# Counting ions, counting electrons

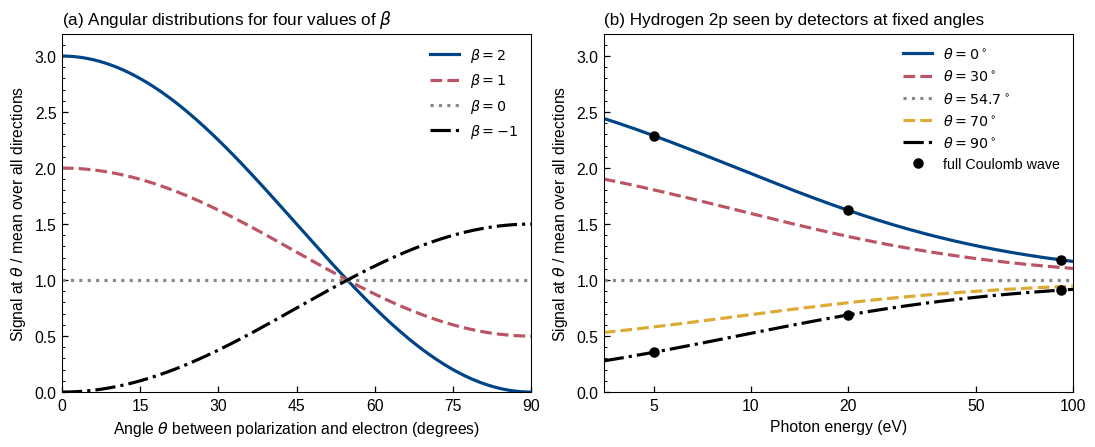

Suppose we ionize hydrogen atoms prepared in an equal mixture of the three 2p states, using linearly polarized light. We measure in two ways. An ion collector catches every ion, wherever its electron went, so its count follows the total cross section. A small electron detector at a fixed angle $\theta$ from the polarization catches only what flies its way. Divide electron counts by ion counts, and you have the vertical axis of panel (b), up to the detector's unknown efficiency.

I want to remove that unknown without rotating anything.

Start with the blue and black curves on the right, at 0° and 90°. Pick any photon energy, read both heights, and add the blue one to twice the black one. Now do it at another energy. The sum stays the same, because space has one direction along the polarization and two across it. In one-photon dipole ionization of randomly oriented atoms, the two heights are

$$1+\beta \quad\text{and}\quad 1-\tfrac12\beta,$$

where $\beta$ is the asymmetry parameter, the one number that fixes each curve in panel (a).

Now scan the photon energy from 5 to 20 eV. The black dots, computed from the full Coulomb wave, mark both energies. An uncalibrated detector can't give you the height of a dot, but it can give the factor by which the height changes. On the blue curve that factor is $q_0\approx0.7$; on the black curve, $q_{90}\approx1.9$. Call the asymmetry at 5 eV $\beta_1$. The heights at 20 eV must obey the same sum rule, so

$$q_0(1+\beta_1)+q_{90}(2-\beta_1)=3,$$

$$\beta_1=\frac{3-q_0-2q_{90}}{q_0-q_{90}}\approx\frac{3-0.7-3.8}{0.7-1.9}=1.25.$$

Two relative changes have given an absolute asymmetry. Check it against the blue dot at 5 eV: its height should be $1+\beta_1$, within our reading error.

Then go to panel (a). Our $\beta_1$ belongs to a curve between the red dashed and the blue solid one. So the energy scan has predicted an angle scan that we never made. For 20 eV, take the height of the blue dot there, subtract one, and decide for yourselves between which two curves of panel (a) that distribution lies.

There is a practical snag. The electrons leave with 1.6 eV in one case and 16.6 eV in the other, and a real spectrometer won't transmit both equally well. This is where the grey dotted line in panel (b) earns its place. Put a third detector of the same type at the angle where all the curves in panel (a) meet. There the true electron-to-ion ratio cannot change with energy, whatever $\beta$ does. Any change you record is the change in transmission. If the three detectors share it, divide it out of the other two, and the formula for $\beta_1$ works again.

The method does need $\beta$ to change between the two energies. If it doesn't, both factors equal one, and the formula becomes zero divided by zero. Look at the right-hand end of panel (b): two neighbouring energies there would give you very little leverage. Choose them far apart, where the curves have moved.

And why do they move so much? The electron leaves 2p as a mixture of an s wave and a d wave. The ion count adds their intensities; the interference between them cancels over all directions. At a fixed angle it survives. In this nonrelativistic calculation, the relative phase of the two waves shifts with energy, and the interference goes from raising $\beta$ at 5 eV to lowering it at 20 eV. The ion collector alone knows nothing of that phase. Put its count underneath an electron count, and the ratio carries the phase into your energy scan.